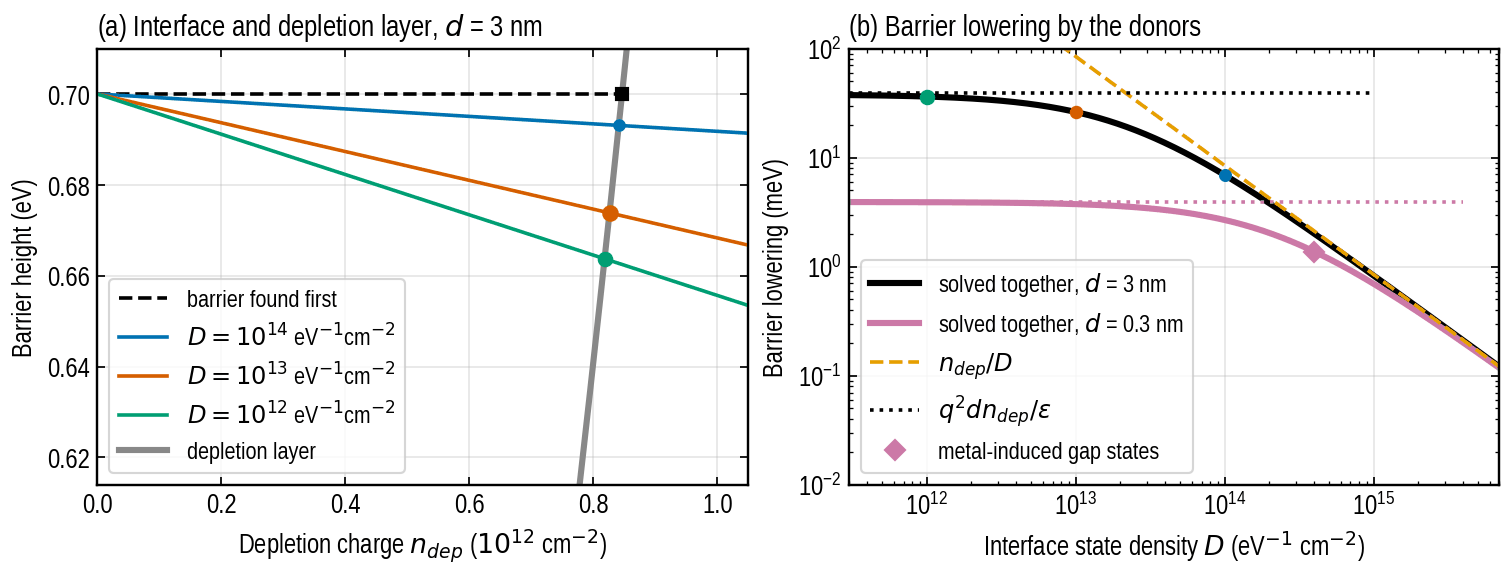

Hi Leilani,

Yes, keep the donors in your barrier calculation, but you don't need a full self-consistent solver. For your contact (3 nm interlayer, $D=10^{13}$ interface states per eV per cm², $10^{17}$ donors per cm³, zero bias), one correction after the first guess brings you within 1 meV.

Panel (a) shows why. The orange line is the interface's answer: given a depletion charge $n_{dep}$, what is the barrier? The grey curve is the silicon's answer: given a barrier, how much donor charge is uncovered? The contact has to satisfy both, so it sits at the orange dot.

Your present script stops at the black square. To continue from there:

1. Go straight down to the orange line. That is the updated barrier.
2. Go sideways to the grey curve. That is the updated charge.
3. Repeat.

After the first step you are already almost on the dot, and the two slopes tell you how fast the rest goes. Grey climbs about 1.3 eV per $10^{12}$ cm⁻², while orange falls about 0.032 eV over the same distance. Each round therefore shrinks the error by a factor of about 40.

Keep the steps in that order. Suppose you guess a barrier of 0.67 eV, take the charge from the orange line, and then ask the grey curve for the barrier. Try it on the plot: at that charge, grey has already left through the top of the panel. The same two equations, used the other way round, multiply the error by about 40 per round.

The correction itself is one line of code:

$$\Delta\phi \approx \frac{n_{dep}}{D+D_d},\qquad D_d=\frac{\varepsilon}{q^2 d}$$

Here $d$ is the distance from the metal to the interface states, $\varepsilon$ the permittivity in between and $q$ the elementary charge. The donor charge is balanced partly by electrons in the interface states and partly by charge on the metal. $D_d$ expresses the metal's share as if it were a density of states.

You can read $D_d$ off panel (b), where the orange dashed line crosses the black dotted one: just over $2\times10^{13}$ eV⁻¹ cm⁻². With the charge at the black square, that gives

$$\Delta\phi\approx\frac{0.85\times10^{12}}{(1+2.1)\times10^{13}}\ \text{eV}\approx 27\ \text{meV},$$

a touch more than the orange dot shows, because the charge hasn't yet been updated for the lower barrier.

The same crossing tells you which setting deserves your effort. Well to its left, the black curve is nearly flat: $d$ and $\varepsilon$ fix the lowering, and a better value of $D$ buys you little. Well to its right, $D$ decides, and the curves for the two thicknesses merge. Your contact is in between, so both matter. The plot uses silicon's permittivity for the interlayer. If yours is SiO₂, $\varepsilon$ and $D_d$ are three times smaller, and the estimate rises to about 50 meV.

For your other samples, with your tolerance of 10 meV, follow the 10 meV gridline in (b) to the black curve and read $D$ below that point. Any 3 nm contact with more states than that can skip the correction, as long as the doping, bias and permittivity are those of the plot.

The pink curve never reaches 10 meV, but I wouldn't use it to clear your samples with metal directly on silicon. The model puts all the states on a single plane, whereas metal-induced gap states (the diamond) tail off into the silicon. Spreading them out in depth raises the donors' effect to roughly 9 to 12 meV, right at your limit.

These curves leave out the image force, and you can't put it in by adding the textbook lowering at the end. That formula places the top of the barrier about 1.5 nm from the metal, which in your contact is inside the interlayer, not in the silicon. In the samples without an interlayer, the gap states screen the field near the metal, so there the image force and the donors have to be calculated together.

So: start at 0.70 eV, compute the charge, correct the barrier once, and recompute the charge from the new barrier.

Best,
Matteo